# Edge-to-centre nonuniformity of a disk electrode at large Wagner number

Under the premises below and at large Wagner number, a disk electrode set flush in an insulating plane has a higher current density at its edge than at its centre. When the kinetic resistance is large compared with the electrolyte resistance, the relative difference is $(1-2/\pi)/\mathrm{Wa}$ to first order in $1/\mathrm{Wa}$. The derivation finds the solution potential under a uniform current, feeds it into the kinetics, and bounds what the first order leaves out.

## 1. Premises and conventions

1. The disk has radius $a$ and lies in the plane $z=0$. The rest of the plane is insulating. The electrolyte fills $z>0$, and the counter electrode is far away, where the solution potential is $\phi_\infty$.
2. The conductivity $\kappa$ is uniform, and there are no concentration gradients. The current density in the solution is $-\kappa\nabla\phi$, so charge conservation gives $\nabla^2\phi=0$.
3. The metal is an equipotential.
4. The local current density $j$ is counted positive when cathodic, that is, when current flows from the solution into the disk. Hence $j=\kappa\,\partial\phi/\partial z$ at $z=0$.
5. Over the range of overpotentials present on the disk, the kinetics is a straight line with the same slope everywhere:

$$j(\rho)=\frac{\phi_s(\rho)-\Phi^*}{r_{ct}} .$$

Here $\rho$ is the distance from the centre and $\phi_s$ is the solution potential next to the disk. The constant $\Phi^*$ collects the metal potential, the equilibrium potential and the intercept of the line. The area resistance $r_{ct}$ is the slope of overpotential against current density. A higher solution potential drives a larger cathodic current, which fixes the sign.

The Wagner number compares $r_{ct}$ with the electrolyte's area resistance $a/\kappa$:

$$\mathrm{Wa}=\frac{\kappa\, r_{ct}}{a}.$$

The average of a radial function over the disk, with $x=\rho/a$, is

$$\langle f\rangle = 2\int_0^1 f(x)\,x\,dx .$$

The quantity sought is the edge-to-centre difference relative to the mean current density $\bar j=\langle j\rangle$:

$$\Delta=\frac{j(1)-j(0)}{\bar j}.$$

## 2. Solution potential for a given current distribution

A point sink on the insulating plane draws a current $I$ through hemispheres of area $2\pi s^2$. Therefore $\kappa\,d\phi/ds=I/(2\pi s^2)$, which integrates to $\phi=\phi_\infty-I/(2\pi\kappa s)$. Summing over the elements $j\,dA'$ of the disk gives

$$\phi(\mathbf r)=\phi_\infty-\frac{1}{2\pi\kappa}\int_{\rm disk}\frac{j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA' .$$

This expression satisfies Laplace's equation for $z>0$ and tends to $\phi_\infty$ far away. Its normal flux is

$$\kappa\frac{\partial\phi}{\partial z}=\int_{\rm disk} j(\mathbf r')\,\frac{z}{2\pi(s^2+z^2)^{3/2}}\,dA' ,$$

where $s$ is now the distance in the plane between the source point and the foot of the field point. The weight multiplying $j$ integrates to 1 over the whole plane and concentrates at $s=0$ as $z\to0$. The flux therefore tends to $j$ inside the disk and to zero on the insulator, as required.

The solution is unique among bounded potentials. The difference of two solutions has zero normal derivative on the plane, so its even reflection is a bounded harmonic function in all space. By Liouville's theorem it is constant, and its value at infinity is zero.

With lengths measured in units of $a$, the potential next to the disk is

$$\phi_s(x)=\phi_\infty-\frac a\kappa\,(Gj)(x),\qquad (Gj)(\mathbf x)=\frac1{2\pi}\int_{|\mathbf x'|<1}\frac{j(\mathbf x')}{|\mathbf x-\mathbf x'|}\,d^2x' .$$

## 3. Uniform current: the centre-to-edge potential difference

For uniform $j=\bar j$ the function needed is $g=G1$. Place polar coordinates $(s,\theta)$ at the field point, a distance $x$ from the centre, with $\theta=0$ pointing outward. The area element is $s\,ds\,d\theta$, so its factor $s$ cancels the $1/s$ of the kernel. What remains is the distance $\ell(\theta)$ to the rim:

$$g(x)=\frac1{2\pi}\int_0^{2\pi}\ell(\theta)\,d\theta .$$

The rim condition $x^2+\ell^2+2x\ell\cos\theta=1$ has the nonnegative root

$$\ell=-x\cos\theta+\sqrt{1-x^2\sin^2\theta}.$$

The cosine integrates to zero over a full turn. The square root contributes four equal quarters, so

$$g(x)=\frac2\pi E(x),\qquad E(x)=\int_0^{\pi/2}\sqrt{1-x^2\sin^2\theta}\;d\theta .$$

This is the complete elliptic integral of the second kind, with $x$ as its modulus. At the two ends:

- **Centre:** $E(0)=\pi/2$, hence $g(0)=1$.
- **Edge:** $E(1)=\int_0^{\pi/2}\cos\theta\,d\theta=1$, hence $g(1)=2/\pi$.

The solution potential is therefore lower at the centre than at the edge, by

$$\phi_s(1)-\phi_s(0)=\left(1-\frac2\pi\right)\frac{\bar j a}{\kappa}.$$

The numerical factor $1-2/\pi$ is 0.363.

The average of $g$ is also needed. Integrating over $x$ first,

$$\int_0^1x\sqrt{1-x^2\sin^2\theta}\,dx=\frac{1-\cos^3\theta}{3\sin^2\theta}
=\frac13\left(\cos\theta+\frac1{1+\cos\theta}\right).$$

The last step divides $1-\cos^3\theta$ and $1-\cos^2\theta$ by their common factor $1-\cos\theta$. Over $0\le\theta\le\pi/2$ the two terms in the bracket integrate to 1 each, because the integral of $1/(1+\cos\theta)$ is $\tan(\theta/2)$. Thus $\int_0^1E(x)\,x\,dx=2/3$, and

$$\langle g\rangle=2\cdot\frac2\pi\cdot\frac23=\frac{8}{3\pi}.$$

## 4. Putting the potential into the kinetics

Insert the potential of Section 2 into the kinetic law:

$$j+\frac1{\mathrm{Wa}}\,Gj=\frac{\phi_\infty-\Phi^*}{r_{ct}} .$$

The right-hand side is the same at every point of the disk. Subtracting the disk average of the equation removes it:

$$j-\bar j=-\frac1{\mathrm{Wa}}\bigl(Gj-\langle Gj\rangle\bigr).$$

Write $j=\bar j(1+f)$ with $\langle f\rangle=0$. Then

$$f=-\frac1{\mathrm{Wa}}\bigl(g-\langle g\rangle\bigr)-\frac1{\mathrm{Wa}}\bigl(Gf-\langle Gf\rangle\bigr).$$

The first term is the response to the potential of a uniform current. The second is the feedback from the redistribution itself. Expand in powers of $1/\mathrm{Wa}$:

$$f=\sum_{n\ge1}\frac{f_n}{\mathrm{Wa}^n},\qquad f_1=-(g-\langle g\rangle),\qquad f_{n+1}=-(Gf_n-\langle Gf_n\rangle).$$

To first order the current profile is

$$\frac{j(x)}{\bar j}=1+\frac1{\mathrm{Wa}}\left[\frac8{3\pi}-\frac2\pi E(x)\right].$$

The bracket equals $2/(3\pi)$ at the edge and $-(1-8/(3\pi))$ at the centre. Subtracting the second value from the first gives

$$\boxed{\;\Delta=\frac{1-2/\pi}{\mathrm{Wa}}+O(\mathrm{Wa}^{-2})\;}$$

Dividing by the centre value $j(0)$ instead of $\bar j$ leaves this first-order term unchanged, because $j(0)/\bar j$ differs from 1 by a term of order $1/\mathrm{Wa}$.

The profile also shows where the local current equals the mean. The bracket vanishes when $g(x)=\langle g\rangle$, which gives $x=$ 0.731. In the first-order profile this radius does not depend on $\mathrm{Wa}$.

The first-order current profile is plotted as the deviation $j/\bar j-1$ against $x=\rho/a$, with $\mathrm{Wa}$ held at 5, 10 and 20. All three curves pass through zero at the same radius and rise most steeply near the edge. A larger $\mathrm{Wa}$ flattens the profile without moving that crossing.

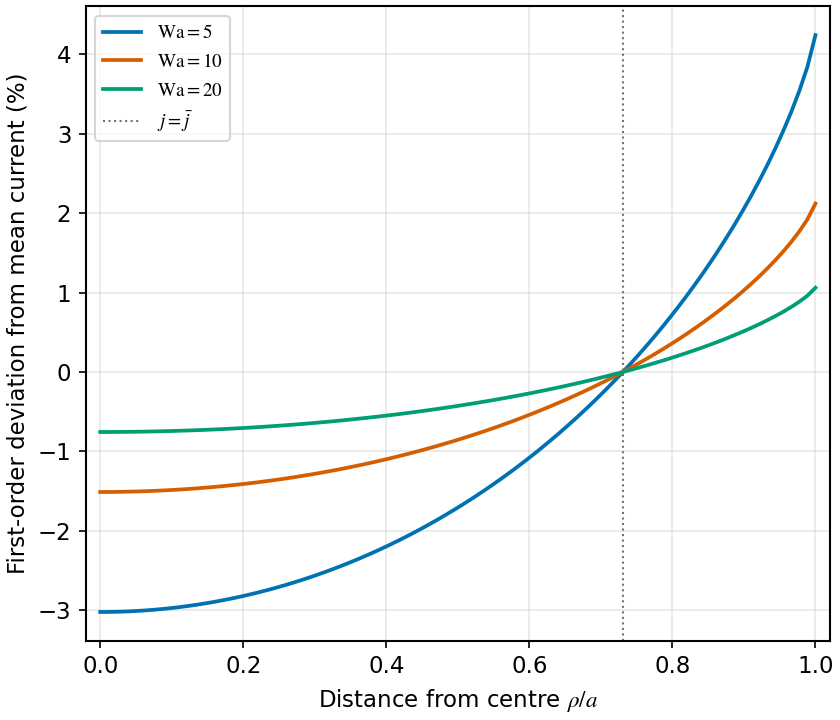

## 5. Bound on the neglected terms

Let $\|f\|$ be the largest magnitude of $f$ on the disk. The kernel of $G$ is positive, so

$$|(Gf)(x)|\le \|f\|\,g(x).$$

The integrand of $E$ does not increase with $x$, so $g$ is largest at the centre, where $g(0)=1$. It follows that

$$\|Gf-\langle Gf\rangle\|\le C\|f\|,\qquad C=1+\frac8{3\pi}.$$

The value of $C$ is 1.85. For $\mathrm{Wa}>C$ the series converges. The difference $d$ of two bounded solutions with the same mean current would obey $\|d\|\le (C/\mathrm{Wa})\|d\|$, so $d=0$ and the solution is unique.

The function $f_1$ rises monotonically from centre to edge, and its edge value is the larger in magnitude. Hence $\|f_1\|=2/(3\pi)$ and $\|f_n\|\le C^{n-1}\cdot 2/(3\pi)$.

Each term beyond the first contributes to $\Delta$ through a difference of $Gf_n$ between edge and centre. That difference is at most $\|f_n\|\,[g(1)+g(0)]$. Summing the geometric series,

$$\left|\Delta-\frac{1-2/\pi}{\mathrm{Wa}}\right|\le\frac{B}{\mathrm{Wa}^2\,(1-C/\mathrm{Wa})},\qquad B=\frac{2}{3\pi}\left(1+\frac2\pi\right).$$

## 6. The second-order term

The feedback can be evaluated to one further order. Let $h=g-8/(3\pi)$, so that $f_1=-h$ and $f_2=Gh-\langle Gh\rangle$. The contribution to $\Delta$ is $D_2/\mathrm{Wa}^2$, with

$$D_2=(Gh)(1)-(Gh)(0).$$

At the centre, the distance to a ring of radius $x$ is $x$, so $(Gh)(0)=\int_0^1h(x)\,dx$.

At the edge, the angular integral over a ring of radius $x<1$ is needed. Factor the distance as

$$\frac1{\sqrt{1+x^2-2x\cos\varphi}}=(1-xe^{i\varphi})^{-1/2}(1-xe^{-i\varphi})^{-1/2}.$$

Expand both factors in powers of $x$ and integrate over $\varphi$. The terms that survive have equal powers of $e^{i\varphi}$ and $e^{-i\varphi}$. They form the power series of the complete elliptic integral of the first kind, $K(x)=\int_0^{\pi/2}(1-x^2\sin^2\theta)^{-1/2}d\theta$:

$$\frac{1}{2\pi}\int_0^{2\pi}\frac{d\varphi}{\sqrt{1+x^2-2x\cos\varphi}}=\sum_{n\ge0}\left[\frac{(2n)!}{(2^n\,n!)^2}\right]^2x^{2n}=\frac{2}{\pi}\,K(x).$$

Therefore

$$D_2=\frac2\pi\int_0^1x\,K(x)\,h(x)\,dx-\int_0^1h(x)\,dx .$$

Numerical integration gives $D_2=$ −0.0654. The negative sign means that the feedback reduces the difference: current that has moved toward the edge lowers the solution potential there relative to the centre.

Applying the bound of Section 5 to the terms from the third order onward gives

$$\left|\Delta-\frac{1-2/\pi}{\mathrm{Wa}}-\frac{D_2}{\mathrm{Wa}^2}\right|\le\frac{BC}{\mathrm{Wa}^3(1-C/\mathrm{Wa})}.$$

## 7. Illustration: a 1 cm coupon in a strongly inhibited cobalt bath

Consider a round coupon of diameter 1 cm, mounted flush in an insulating holder that meets the premises of Section 1. The mean current density is 5 A/m². The model bath has an assumed conductivity of 5 S/m. Strong inhibition is represented by an assumed area resistance of 100 Ω cm². The results below belong to this model bath.

**Wagner number.** The radius is $a=$ 5 mm, so

$$\mathrm{Wa}=\frac{\kappa r_{ct}}a$$

equals 10. This exceeds $C$, so the series converges.

**Potential difference.** Under a uniform current, the solution next to the edge is higher in potential than that next to the centre by 1.82 mV. Dividing by $r_{ct}$ gives a current-density difference of 0.182 A/m².

**Relative current difference.** Dividing by the mean current density gives $\Delta=$ 3.63 % to first order. The profile across the coupon is:

| Position $\rho/a$ | First-order deviation from mean current (%) |
|---|---|
| 0 | −1.51 |
| 0.250 | −1.35 |
| 0.500 | −0.854 |
| 0.750 | 0.0946 |
| 1 | 2.12 |

**Neglected terms.** The bound of Section 5 limits the error of the first-order difference to 0.43 percentage points. Including the second-order term changes the difference to 3.57 %, and the remaining error is then at most 0.079 percentage points.

**Film thickness.** Assume that the current efficiency and the density of the deposit are the same everywhere on the coupon. By Faraday's law the local thickness is then proportional to the local current density. For a mean cobalt thickness of 50 nm, the film is thicker at the edge than at the centre by 1.82 nm to first order.